\appendix
\section{Parabolic deflection of an ion by a sidewall potential difference}

A positive ion that descends into a trench whose two sidewalls are at different potentials is accelerated towards the wall of lower potential. This appendix derives the path of the ion, the potential difference above which an ion entering on the centre line strikes that wall instead of the floor, and the resulting distribution of an ion beam over floor and wall.

\subsection{Geometry and premises}

The trench is straight, infinitely long and of rectangular cross-section, with width $w$, depth $d$ and aspect ratio
\begin{equation}
A=\frac{d}{w}.
\label{eq:aspect}
\end{equation}
The coordinate $z$ is measured downwards from the mouth, so that the floor lies at $z=d$. The coordinate $x$ is measured across the trench from the centre line, so that the walls lie at $x=\pm w/2$. The wall at $x=-w/2$ has the higher potential and is called the high wall; the wall at $x=+w/2$ is called the low wall. The potential of the high wall minus that of the low wall is $\Delta V>0$. SI units are used, and $e>0$ is the elementary charge. The derivation rests on five premises.

\begin{enumerate}
\item[P1.] The electrostatic potential $\phi$ is static and does not vary along the length of the trench. It equals $+\Delta V/2$ on the high wall and $-\Delta V/2$ on the low wall, and it varies linearly between these values across the mouth and across the floor. The difference $\Delta V$ is prescribed and is not changed by the arrival of ions.
\item[P2.] The interior of the trench is a vacuum without space charge. The charge of the ions in flight is left out of the field, so that they move independently of one another.
\item[P3.] The ion is a classical, nonrelativistic point particle of mass $M$ and charge $+e$. The force on it is $-e\nabla\phi$; the model contains no collisions, no magnetic field and no image force.
\item[P4.] The ion crosses the mouth at time $t=0$ and position $x_0$, with $|x_0|<w/2$, moving in the $+z$ direction with kinetic energy $eV_i>0$. This is the energy at the mouth, and it is taken to be the same for every $x_0$.
\item[P5.] The path ends at the first contact with a wall or with the floor. An ion that arrives in the corner between the two is counted as reaching the floor.
\end{enumerate}

\subsection{The field in the trench}

By P1 and P2 the potential depends on $x$ and $z$ and obeys Laplace's equation in the cross-section,
\begin{equation}
\frac{\partial^2\phi}{\partial x^2}+\frac{\partial^2\phi}{\partial z^2}=0 .
\label{eq:laplace}
\end{equation}
Consider the function
\begin{equation}
\phi(x,z)=-\Delta V\,\frac{x}{w}.
\label{eq:phi}
\end{equation}
Its second derivatives vanish, so it satisfies Eq.~\eqref{eq:laplace}. It takes the values $\pm\Delta V/2$ at $x=\mp w/2$ and is linear in $x$ at $z=0$ and $z=d$, so it meets the conditions of P1 on all four sides. The Dirichlet problem for Laplace's equation in a bounded region with continuous boundary values has a unique solution, and Eq.~\eqref{eq:phi} is therefore the potential in the trench. Its negative gradient is
\begin{equation}
E_x=-\frac{\partial\phi}{\partial x}=\frac{\Delta V}{w},
\qquad
E_z=-\frac{\partial\phi}{\partial z}=0 .
\label{eq:field}
\end{equation}
The field is uniform and transverse, and it points from the high wall to the low wall.

\subsection{The trajectory}

Neither the force nor the initial velocity has a component along the length of the trench, so the ion stays in one cross-section. With P3 and Eq.~\eqref{eq:field}, Newton's second law reads
\begin{equation}
M\ddot{x}=\frac{e\,\Delta V}{w},
\qquad
M\ddot{z}=0 .
\label{eq:newton}
\end{equation}
By P4 the initial conditions are $x=x_0$, $z=0$, $\dot{x}=0$ and $\dot{z}=v_0$, where $Mv_0^2/2=eV_i$, or
\begin{equation}
v_0=\sqrt{\frac{2e\,V_i}{M}} .
\label{eq:v0}
\end{equation}
The two equations of motion are uncoupled, and their right-hand sides are constant. A first integration gives the velocity,
\begin{equation}
\dot{x}=\frac{e\,\Delta V}{Mw}\,t,
\qquad
\dot{z}=v_0 ,
\label{eq:velocity}
\end{equation}
and a second gives the position,
\begin{equation}
x=x_0+\frac{e\,\Delta V}{2Mw}\,t^2,
\qquad
z=v_0t .
\label{eq:position}
\end{equation}
Because $\dot{z}$ is constant, the time needed to descend to the floor does not depend on $\Delta V$:
\begin{equation}
T=\frac{d}{v_0}=d\sqrt{\frac{M}{2e\,V_i}} .
\label{eq:transit}
\end{equation}

The shape of the path follows by eliminating the time. From the second of Eqs.~\eqref{eq:position} and from Eq.~\eqref{eq:v0}, $t^2=z^2/v_0^2=Mz^2/(2e\,V_i)$. Substitution in the first of Eqs.~\eqref{eq:position} yields
\begin{equation}
x(z)=x_0+\frac{e\,\Delta V}{2Mw}\,\frac{Mz^2}{2e\,V_i}
=x_0+\frac{\Delta V}{4wV_i}\,z^2 .
\label{eq:parabola}
\end{equation}
This is a parabola with its vertex at the point of entry. No expansion in the deflection angle has been made. The mass has cancelled because, at fixed energy, the transverse acceleration is proportional to $1/M$ and the square of the time needed to reach a given depth is proportional to $M$. Ions of different mass that enter at the same point with the same $V_i$ thus follow the same path at different speeds.

The displacement accumulated over the full depth, $\delta=x(d)-x_0$, is
\begin{equation}
\boxed{\;\delta=\frac{\Delta V\,d^2}{4wV_i}\;}
\label{eq:delta}
\end{equation}
and is independent of $x_0$. For an ion that meets a wall first, $\delta$ is the displacement of the parabola continued to the plane of the floor. Dividing by the width and using Eq.~\eqref{eq:aspect} defines the deflection parameter
\begin{equation}
\eta=\frac{\delta}{w}=\frac{A^2\,\Delta V}{4V_i},
\label{eq:eta}
\end{equation}
in terms of which the path is $x/w=x_0/w+\eta\,(z/d)^2$. Trenches with the same $\eta$ have the same set of paths in the reduced coordinates $x/w$ and $z/d$.

\subsection{The condition for missing the floor}

According to Eq.~\eqref{eq:parabola}, $x$ increases monotonically with $z$. The ion therefore cannot touch the high wall, and the largest value of $x$ on the interval $0\le z\le d$ is $x_0+\delta$. If this value does not exceed $w/2$, the ion reaches the floor. If it exceeds $w/2$, the parabola crosses the plane $x=w/2$ at a depth smaller than $d$, and by P5 the path ends there. The ion thus misses the floor if and only if
\begin{equation}
x_0+\delta>\frac{w}{2}.
\label{eq:miss}
\end{equation}
For entry on the centre line, $x_0=0$, the condition is $\eta>1/2$. Inserting Eq.~\eqref{eq:eta} and multiplying by the positive quantity $4V_i/A^2$ gives the threshold
\begin{equation}
\boxed{\;\Delta V>\Delta V_c=\frac{2V_i}{A^2}\;}
\label{eq:threshold}
\end{equation}
under premises P1 to P5. With this definition the deflection parameter is $\eta=\Delta V/(2\Delta V_c)$.

The same inequality expresses a comparison of two times. Setting $x-x_0=w/2$ in Eq.~\eqref{eq:position} shows that the field carries the ion across half the width in the time
\begin{equation}
t_w=w\sqrt{\frac{M}{e\,\Delta V}} .
\label{eq:tw}
\end{equation}
The wall is reached first when $t_w<T$. Squaring both sides and using Eq.~\eqref{eq:transit} gives $w^2/\Delta V<d^2/(2V_i)$, which is Eq.~\eqref{eq:threshold} again.

The width and the depth enter the threshold through their ratio, so that scaling both by a common factor leaves it unchanged. Doubling the aspect ratio divides it by four, and doubling the ion energy doubles it. Solved for the aspect ratio at fixed $\Delta V$ and $V_i$, the condition becomes
\begin{equation}
A>A_c=\sqrt{\frac{2V_i}{\Delta V}} .
\label{eq:Ac}
\end{equation}
A trench that is deepened at constant $w$, $\Delta V$ and $V_i$ therefore ceases to receive centre-line ions on its floor once its depth exceeds $wA_c$.

\subsection{Depth, angle and energy of impact}

Let $\theta$ be the angle between the velocity and the $z$ axis. Differentiating Eq.~\eqref{eq:parabola} gives
\begin{equation}
\tan\theta=\frac{dx}{dz}=\frac{\Delta V\,z}{2wV_i}.
\label{eq:slope}
\end{equation}
The slope does not contain $x_0$, so all ions that reach the floor arrive at the same angle $\theta_f$ to its normal:
\begin{equation}
\tan\theta_f=\frac{A\,\Delta V}{2V_i}=\frac{2\delta}{d}.
\label{eq:thetaf}
\end{equation}

For an ion that strikes the low wall, let $g=w/2-x_0$ be its distance from that wall at entry; Eq.~\eqref{eq:miss} then reads $g<\delta$. The depth of impact $z_h$ is the depth at which the displacement equals $g$:
\begin{equation}
g=\frac{\Delta V\,z_h^2}{4wV_i},
\qquad
z_h=\sqrt{\frac{4wV_i\,g}{\Delta V}} .
\label{eq:zh}
\end{equation}
The wall is parallel to the $z$ axis, so $\theta$ at this depth is the grazing angle $\theta_h$ between the path and the wall. Inserting $z_h$ in Eq.~\eqref{eq:slope} gives
\begin{equation}
\tan\theta_h=\sqrt{\frac{\Delta V\,g}{V_i\,w}} .
\label{eq:thetah}
\end{equation}
Since $\dot{x}=v_0\tan\theta$, the kinetic energy of the motion normal to the wall is
\begin{equation}
K_\perp=\tfrac12M\dot{x}^2=eV_i\tan^2\theta_h=e\,\Delta V\,\frac{g}{w}.
\label{eq:Kperp}
\end{equation}
This equals the work $eE_xg$ done by the field, as conservation of energy requires. The axial motion keeps its energy $eV_i$, and the total kinetic energy at impact is $eV_i+K_\perp$.

An ion that enters on the centre line has $g=w/2$. For $\Delta V>\Delta V_c$, Eqs.~\eqref{eq:zh} to \eqref{eq:Kperp} reduce to
\begin{equation}
z_h=wA_c=d\sqrt{\frac{\Delta V_c}{\Delta V}},
\qquad
\tan\theta_h=\frac{1}{A_c},
\qquad
K_\perp=\frac{e\,\Delta V}{2}.
\label{eq:centre}
\end{equation}
As $\Delta V$ rises above the threshold, the point of impact starts from the foot of the low wall and moves upwards.

\subsection{Distribution of a uniform beam}

Let ions obeying P4 cross the mouth with a uniform flux $\Gamma_0$, counted per unit area and time. Per unit length of trench, $\Gamma_0w$ ions then enter in unit time. For $\eta<1$, Eq.~\eqref{eq:miss} shows that the floor is reached from the entry interval $-w/2<x_0\le w/2-\delta$, whose length is $w-\delta$. For $\eta\ge1$ this interval is empty. The fraction of the beam that reaches the floor is therefore
\begin{equation}
f=
\begin{cases}
1-\eta, & \eta<1,\\
0, & \eta\ge1 .
\end{cases}
\label{eq:fraction}
\end{equation}
At the centre-line threshold, $\Delta V=\Delta V_c$, half of the beam still reaches the floor. The floor receives no ions for $\Delta V\ge2\Delta V_c=4V_i/A^2$.

The map from the entry point $x_0$ to the landing point $x_0+\delta$ is a rigid shift, which preserves the length of every interval. For $\eta<1$ the flux per unit floor area is consequently $\Gamma_0$ for $-w/2+\delta<x\le w/2$, and it is zero on a strip of width $\delta$ at the foot of the high wall.

On the low wall, the ions that enter at distances between $g$ and $g+dg$ land at depths between $z$ and $z+dz$, with $g$ and $z$ related by Eq.~\eqref{eq:zh}. Conservation of their number gives $\Gamma_w\,dz=\Gamma_0\,dg$ for the flux $\Gamma_w$ per unit wall area, so that
\begin{equation}
\Gamma_w(z)=\Gamma_0\,\frac{dg}{dz}=\Gamma_0\,\frac{\Delta V\,z}{2wV_i},
\qquad 0<z<z_m .
\label{eq:wallflux}
\end{equation}
The limit $z_m$ is set by the floor or by the largest entry distance, $g=w$, whichever gives the smaller depth: $z_m=\min(d,\,d/\sqrt{\eta})$. The number of ions collected by the wall per unit length and time is
\begin{equation}
\int_0^{z_m}\Gamma_w\,dz=\Gamma_0\,\frac{\Delta V\,z_m^2}{4wV_i}
=\Gamma_0w\min(\eta,1)=\Gamma_0w\,(1-f),
\label{eq:balance}
\end{equation}
so wall and floor together account for the whole beam.

By Eqs.~\eqref{eq:zh} and \eqref{eq:Kperp}, an ion that lands at depth $z$ has $K_\perp=e\,\Delta V^2z^2/(4w^2V_i)$. The energy of normal motion delivered per unit wall area and time is the product
\begin{equation}
Q_\perp(z)=\Gamma_wK_\perp=\Gamma_0\,\frac{e\,\Delta V^3z^3}{8w^3V_i^2}.
\label{eq:power}
\end{equation}
For $\eta\le1$ the whole depth of the low wall is struck, and both $\Gamma_w$ and $Q_\perp$ are largest at its foot, where
\begin{equation}
\frac{\Gamma_w(d)}{\Gamma_0}=\frac{A\,\Delta V}{2V_i},
\qquad
K_\perp(d)=\eta\,e\,\Delta V .
\label{eq:foot}
\end{equation}
The integrals of $\Gamma_w$ and $Q_\perp$ from the mouth to depth $z$ grow as $z^2$ and $z^4$, respectively. For $\eta\le1$ the lower half of the wall therefore receives $1-(1/2)^2=3/4$ of the ions that strike the wall and $1-(1/2)^4=$ 0.9375 of their energy of normal motion.

\subsection{A retarding axial field}

To include a floor that is positive with respect to the mouth, keep P2 to P5 and replace the boundary values in P1 by those of
\begin{equation}
\phi(x,z)=-\Delta V\,\frac{x}{w}+V_f\,\frac{z}{d},
\qquad 0<V_f<V_i .
\label{eq:phif}
\end{equation}
This function also satisfies Eq.~\eqref{eq:laplace} and is, by uniqueness, the potential in the trench. The potential of each wall now rises linearly with depth, while the difference between the walls is $\Delta V$ at every depth. The transverse equation of motion is unchanged, and the axial one becomes $M\ddot{z}=-eV_f/d$. Multiplying it by $\dot{z}$ and integrating from the mouth gives
\begin{equation}
\dot{z}=v_0\sqrt{1-u\,\frac{z}{d}},
\qquad u=\frac{V_f}{V_i}.
\label{eq:vz}
\end{equation}
Since $u<1$, the axial velocity stays positive down to the floor. The time of descent is
\begin{equation}
T_f=\int_0^d\frac{dz}{\dot{z}}
=\frac{2d}{v_0u}\left(1-\sqrt{1-u}\right)
=\frac{2}{1+\sqrt{1-u}}\,T,
\label{eq:Tf}
\end{equation}
where the last step uses $(1-\sqrt{1-u})(1+\sqrt{1-u})=u$. The transverse displacement is still proportional to the square of the elapsed time, so its value at the floor is
\begin{equation}
\delta_f=\delta\left(\frac{T_f}{T}\right)^2=\frac{4\delta}{\left(1+\sqrt{1-u}\right)^2}.
\label{eq:deltaf}
\end{equation}
The motion in $x$ remains monotonic, and a centre-line ion misses the floor when $\delta_f>w/2$, that is, when
\begin{equation}
\Delta V>\Delta V_{c,f}=\Delta V_c\,\frac{\left(1+\sqrt{1-u}\right)^2}{4}.
\label{eq:thresholdf}
\end{equation}
The factor multiplying $\Delta V_c$ decreases monotonically from $1$ at $u\to0$ to $1/4$ at $u\to1$. A uniform retarding field thus lowers the threshold by lengthening the time for which the transverse field acts.

\subsection{Oblique entry}

Return to the potential of Eq.~\eqref{eq:phi}, and modify P4 so that an ion entering on the centre line has the axial velocity $v_0$ and, in addition, a transverse velocity $sv_0$. Positive $s$ means a tilt towards the low wall, and the tilt is restricted to $A|s|<1/2$. The first of Eqs.~\eqref{eq:position} gains the term $sv_0t=sz$, so the path is
\begin{equation}
x(z)=sz+\delta\,\frac{z^2}{d^2}.
\label{eq:oblique}
\end{equation}
The high wall is not reached, because $x\ge-|s|d>-w/2$ for $0\le z\le d$. The function $x(z)$ is convex and so takes its largest value on this interval at one of the ends. As $x(0)=0$, the ion strikes the low wall if and only if $sd+\delta>w/2$. Division by $w$ turns this into $\eta>1/2-As$, or
\begin{equation}
\Delta V>\Delta V_{c,s}=\Delta V_c\,(1-2As).
\label{eq:thresholds}
\end{equation}
The relative shift of the threshold is linear in the entry slope and proportional to the aspect ratio.

\subsection{Numerical illustration}

Consider HBr$^+$ ions of mass 81 amu that enter with an energy of 300 eV into the last trench of an array of lines, with aspect ratio $A=$ 3. One wall of this trench belongs to the outermost line, which separates the trench from an open area, and the other belongs to the neighbouring line. The outermost line is assumed to form the low wall. The width is assumed to be 200 nm, which makes the depth 600 nm. Two potential differences are assumed, 40 V and 100 V, and the results that rest on these assumed parameters are those of the model trench.

Equations~\eqref{eq:v0} and \eqref{eq:transit} give an entry speed of 26.7 km/s and a time of descent of 22.4 ps. The threshold of Eq.~\eqref{eq:threshold}, which depends on neither the mass nor the assumed width, is
\begin{equation}
\Delta V_c=\frac{2V_i}{A^2}= 66.7\ \mathrm{V}.
\label{eq:number}
\end{equation}
The floor receives no ions at all from 133 V upwards. Equations~\eqref{eq:field}, \eqref{eq:delta}, \eqref{eq:eta}, \eqref{eq:thetaf}, \eqref{eq:fraction} and \eqref{eq:foot} give the following values for the two assumed potential differences.

\begin{center}
\begin{tabular}{lcc}
\hline
Potential difference $\Delta V$ (V) & 40 & 100 \\
\hline
Field $E_x$ (V/nm) & 0.20 & 0.50 \\
Displacement $\delta$ (nm) & 60 & 150 \\
Deflection parameter $\eta$ & 0.30 & 0.75 \\
Angle at the floor $\theta_f$ (degrees) & 11.3 & 26.6 \\
Fraction reaching the floor $f$ & 0.70 & 0.25 \\
Wall flux at the foot $\Gamma_w(d)/\Gamma_0$ & 0.20 & 0.50 \\
Normal energy at the foot $K_\perp(d)$ (eV) & 12 & 75 \\
\hline
\end{tabular}
\end{center}

The first potential difference is below the threshold, and the centre-line ion lands on the floor 40 nm from the outermost line. The second is above it and corresponds to a critical aspect ratio $A_c=$ 2.45. By Eq.~\eqref{eq:centre}, the centre-line ion then strikes the outermost line at a depth of 490 nm, which is 110 nm above the floor. It arrives at a grazing angle of 22.2 degrees with a kinetic energy of 350 eV, of which 50 eV belongs to the motion normal to the wall.

An assumed entry tilt of 2 degrees at the same axial energy gives $|s|=$ 0.0349, which satisfies $A|s|<1/2$. Equation~\eqref{eq:thresholds} then puts the threshold at 52.7 V for a tilt towards the outermost line and at 80.6 V for a tilt away from it. The first potential difference lies below both values and the second above both, so this tilt changes neither outcome.

For normal entry and an assumed retarding potential $V_f=$ 250 V, Eq.~\eqref{eq:Tf} lengthens the time of descent to 31.9 ps, and Eq.~\eqref{eq:thresholdf} lowers the threshold to 33.1 V. A potential difference of 40 V then gives $\delta_f=$ 121 nm, which exceeds the half-width of 100 nm, and the centre-line ion strikes the outermost line before it reaches the floor.

Where does an ion that enters on the centre line end its path? The figure shows $x(z)$ for normal entry at 300 eV into the model trench, with the low wall at $x=$ 100 nm and the floor at $z=$ 600 nm; paths that meet the wall are continued to the plane of the floor. Without a retarding field the ion lands on the floor at 40 V, reaches the corner at $\Delta V_c=$ 66.7 V and strikes the wall at a depth of 490 nm at 100 V, whereas with $V_f=$ 250 V the path for 40 V starts along the unretarded one, then bends away from it and meets the wall just above the floor.

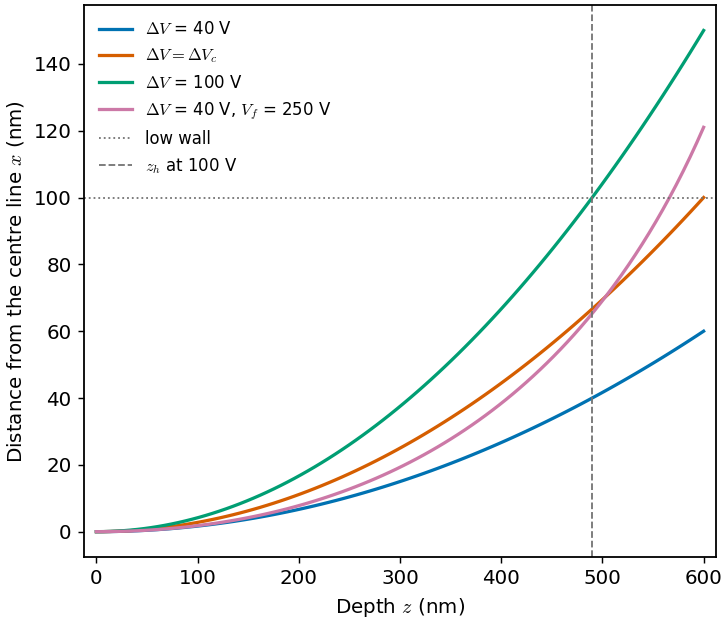

